QUADRATIC YIELD LAW OF A CYLINDRICAL THERMAL SPIKE
Self-study guide, with Bi₂⁺ striking silicon as the setting

1. The result and its premises

A Bi₂⁺ ion brings two bismuth atoms to the same spot of a silicon surface at the same moment. Each atom deposits energy along its track, and the hot surface around the track emits target atoms. The yield Y is the number of target atoms emitted per ion.

The model rests on these premises:

• The track is a straight line perpendicular to the surface. At time t = 0 it receives the energy F per length, the same at each depth.
• The heat capacity per volume c and the thermal diffusivity D are constant.
• No heat passes through the surface, and emission does not cool the target. The temperature T then depends on the distance r from the track and on t, but not on depth.
• The target starts at T = 0.
• A surface element at temperature T emits J(T) atoms per area and time, where J is not negative and J(T)/T³ has a finite integral over all T > 0.

Under these premises

Y = F²/(8πDc²) · ∫₀^∞ J(T)/T³ dT.

If n equal fragments share one track at one moment, each depositing F, then the ion yields n² times as many atoms as a monomer of the same speed. Per incident atom it yields n times as many.

Predict: F enters squared, although the deposited heat is proportional to F. Where could the second factor of F come from?

Keep your guess. Section 4 answers it with the area and the lifetime of the hot zone.

2. First derivation: integrate the flux over the surface

Step 1. The temperature field. The heat equation for a field without depth dependence is

∂T/∂t = D(∂²T/∂r² + (1/r) ∂T/∂r).

The solution for a line source is

T(r,t) = F/(4πDct) · exp(−r²/(4Dt)).

Two checks identify it. Substitution satisfies the heat equation, and the heat per length, ∫₀^∞ cT · 2πr dr, equals F at each t > 0. As t → 0 the width of the Gaussian goes to zero, so all the heat starts on the line.

Step 2. The yield as a double integral. Adding the emission from all rings and all times gives

Y = ∫₀^∞ dt ∫₀^∞ J(T(r,t)) 2πr dr.

Predict: J is an unspecified function of T. Which variable should replace r?

Step 3. Replace r by T. At fixed t, the field falls steadily with r:

∂T/∂r = −rT/(2Dt).

A ring whose temperatures span dT therefore has the area

2πr dr = 4πDt dT/T,

with dT counted as positive. At time t the temperatures run from 0 to the centre value F/(4πDct), so

Y = ∫₀^∞ dt 4πDt ∫₀^(F/(4πDct)) J(T)/T dT.

Step 4. Exchange the order of integration. The integrand is not negative, so Tonelli's theorem permits this.

Predict: for a fixed temperature T, which times contribute?

The centre must be at least as hot as T. This requires

t ≤ t_T, where t_T = F/(4πDcT).

The time integral is then elementary:

∫₀^(t_T) 4πDt dt = 2πD t_T² = F²/(8πDc²T²).

Multiplication by J(T)/T and integration over T give

Y = F²/(8πDc²) · ∫₀^∞ J(T)/T³ dT.

This completes the first derivation.

3. Second derivation: scaling and one isotherm

This route starts from the symmetry of the heat problem. It obtains the power of T before it knows the shape of the field, and it needs one isotherm to fix the constant.

Step 1. The symmetry. Let T(r,t) be the field of the spike. For any λ > 0 form the new field

T*(r,t) = λ² T(λr, λ²t).

Both sides of the heat equation acquire the factor λ⁴, so T* is also a solution. Its heat per length is again F, because the factor λ² cancels the change of the area element. It also starts on the line. The non-negative solution with this start is unique, hence

T(r,t) = λ² T(λr, λ²t).

Step 2. Count the hot region. Let Ω(Θ) be the surface area hotter than Θ, integrated over time. Its unit is area times time.

Predict: if the threshold Θ is multiplied by λ², by what factor does Ω change?

The condition T(r,t) > λ²Θ is the same as T(λr, λ²t) > Θ. Changing to the scaled coordinates divides area by λ² and time by λ². Therefore

Ω(λ²Θ) = λ⁻⁴ Ω(Θ), so Ω(Θ) = β/Θ²,

where β does not depend on Θ.

Step 3. Find the profile from a heat balance. Setting λ² proportional to 1/t in the symmetry shows that tT depends on r and t through r²/t alone. Consider a disc whose radius R grows as √t. The heat per length inside it depends on R²/t alone, so it stays constant.

Two processes must cancel. The moving edge takes in heat at the rate 2πR cT dR/dt, and conduction brings in heat at the rate 2πR cD ∂T/∂r. Since dR/dt = R/(2t),

∂T/∂r = −RT/(2Dt) at r = R.

Each point (r,t) lies on the edge of some such disc, so the relation holds throughout. Integration over r gives a factor exp(−r²/(4Dt)), and the condition that the total heat equals F sets the centre temperature to F/(4πDct).

Step 4. Fix β with one isotherm. Choose a temperature Θ. The centre cools to Θ at the time

t_Θ = F/(4πDcΘ).

Before then, the area inside the isotherm is

A(t) = 4πDt ln(t_Θ/t).

Predict: does this disc grow, shrink, or do both?

It does both. The derivative dA/dt = 4πD[ln(t_Θ/t) − 1] is positive before t = t_Θ/e and negative afterwards, where e is the base of natural logarithms. Integration over the life of the disc gives

Ω(Θ) = ∫₀^(t_Θ) A(t) dt = πD t_Θ² = F²/(16πDc²Θ²).

Thus β = F²/(16πDc²).

Step 5. Add the emission. The area-time with temperature between T and T + dT is −(dΩ/dT) dT = 2β dT/T³. Each part of it emits at the rate J(T), so

Y = ∫₀^∞ J(T) · 2β/T³ dT = F²/(8πDc²) · ∫₀^∞ J(T)/T³ dT.

This is the result of the first derivation.

4. From one atom to a cluster

The heat equation is linear for constant c and D. The fields of n coincident tracks add, and their sum is the field of one track with nF per length. Writing Yₙ for the yield of the n-atom ion,

Yₙ = n²Y₁ and Yₙ/n = nY₁.

Predict: for Bi₂⁺, what are the two factors?

The dimer emits 4 times as many target atoms per ion as Bi⁺ of the same speed, and 2 times as many per bismuth atom. Equal speed means that the dimer carries twice the kinetic energy of the monomer.

The isotherm explains the square. Its lifetime t_Θ is proportional to F, and so is its largest area, 4πDt_Θ/e. Doubling F doubles both, which makes the area-time four times as large. This is the second factor of F asked for in Section 1.

Now suppose that the two atoms arrive so far apart that each makes its own spike in a cold target. The yields add to 2Y₁, and the yield per atom is Y₁. The gain per atom in the model therefore comes from the overlap of the heat.

5. An activated flux with numbers

Take J(T) = J₀ exp(−U/(kT)), with a constant rate J₀, an activation energy U and the Boltzmann constant k. The substitution x = U/(kT) gives

∫₀^∞ J(T)/T³ dT = J₀(k/U)² ∫₀^∞ x e⁻ˣ dx = J₀(k/U)².

The yield becomes

Y = F²J₀k²/(8πDc²U²).

Predict: what happens if the prefactor also grows with temperature, as J₀(kT/U)ᵃ?

The integral becomes J₀(k/U)² Γ(2 − a), where Γ is the gamma function. It is finite for a < 2. For a ≥ 2 the hot early stage of the ideal line source makes it diverge. Thermal activation by itself thus does not guarantee a finite yield; the integral must converge.

For numbers, let a model target stand in for silicon. All five of its parameters are assumed:

• energy per length from each bismuth atom: F = 500 eV/nm
• heat capacity per volume: c = 2 J/(cm³ K)
• diffusivity: D = 0.01 cm²/s
• activation energy: U = 4 eV
• flux prefactor: J₀ = 10²⁷ cm⁻² s⁻¹

The model gives

• Bi⁺: 0.296 target atoms per ion
• Bi₂⁺: 1.19 target atoms per ion, or 0.593 per bismuth atom

The isotherm at a chosen temperature of 5000 K shows the two causes separately. For Bi⁺ it lasts 0.637 ps and reaches a radius of 0.969 nm. For Bi₂⁺ it lasts 1.27 ps and reaches 1.37 nm. The lifetime is doubled, and the radius grows by √2, which doubles the area.

Step 4 of the second derivation gives the area A(t) inside the isotherm, plotted here for both ions at Θ = 5000 K, with F = 500 eV/nm per bismuth atom, c = 2 J/(cm³ K) and D = 0.01 cm²/s. Each disc grows, shrinks and vanishes, and the one for Bi₂⁺ lasts twice as long and becomes twice as large. The area under its curve, which is Ω(Θ), is therefore four times that for Bi⁺.

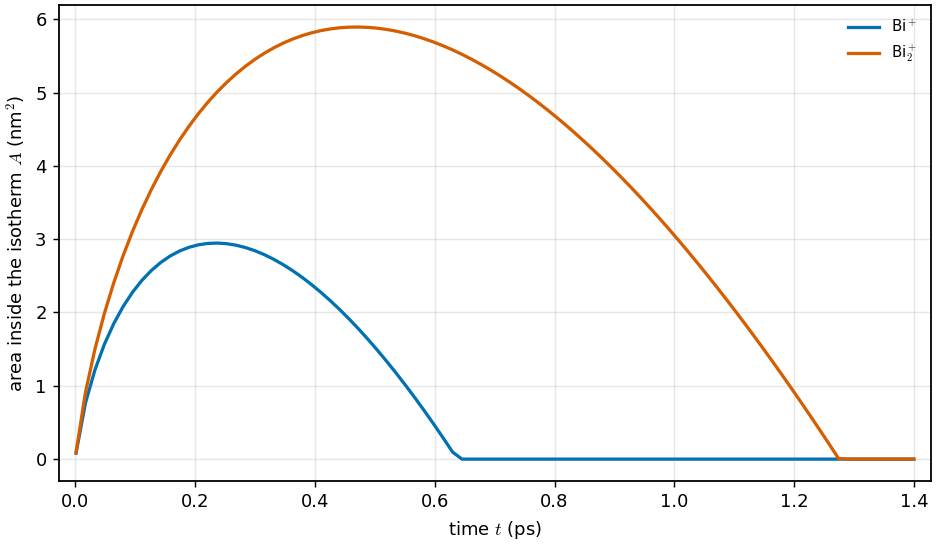

Predict: both beams deliver the same dose of 10¹⁴ bismuth atoms per cm². Which removes more target atoms, and by what factor?

The dimer beam needs half as many ions, and each ion emits four times as many atoms. The removal is therefore doubled. If each ion meets a cold, unchanged model target, the loss is 2.96 × 10¹³ atoms per cm² for Bi⁺ and 5.93 × 10¹³ atoms per cm² for Bi₂⁺. In dose control, a singly charged dimer carries one elementary charge for two implanted atoms, so the ion charge per area is half that of the monomer beam.

6. What each route assumes

Both routes use all the premises of Section 1. The cluster law also requires that the fragments deposit equal F on the same line at the same moment, and that c, D and J are the same for monomer and cluster.

The first route assumes the Gaussian field, which it checks by substitution, and a non-negative flux, which permits the exchange of integrals. It does not need the scaling symmetry, so it can be adapted to a spike of finite starting width.

Let the spike start as a Gaussian with centre temperature Tₘ. This is the line-source field entered at the time t₀ = F/(4πDcTₘ). The time integral of Step 4 now begins at t₀, and

Y = F²/(8πDc²) · ∫₀^(Tₘ) J(T) [1/T³ − 1/(T Tₘ²)] dT.

Predict: at a fixed starting width, does a dimer still give a factor of 4?

Doubling F now doubles Tₘ. The bracket increases and the range of integration widens. For a flux that is positive at each T > 0, the dimer yields more than 4 times as much as the monomer. The quadratic law thus belongs to the line source of zero starting width.

The second route assumes that the spike solution is unique and that the source brings in no length or time of its own. A finite starting width breaks this symmetry, and then Ω(Θ) = β/Θ² no longer follows. In return, the route obtains the Gaussian from a heat balance and does not need to know it beforehand.

The cold start matters to both. With a starting temperature T₀ > 0 and a rise θ = T − T₀, the area-time weight is proportional to 1/θ³. The excess flux J(T₀ + θ) − J(T₀) begins as J′(T₀)θ, where J′ is the derivative of J. If J′(T₀) > 0, the integrand behaves as 1/θ² near θ = 0 and the integral diverges. If J vanishes below a threshold that lies above T₀, the same derivations hold with T³ replaced by (T − T₀)³, and the yield remains proportional to F² when the integral is finite.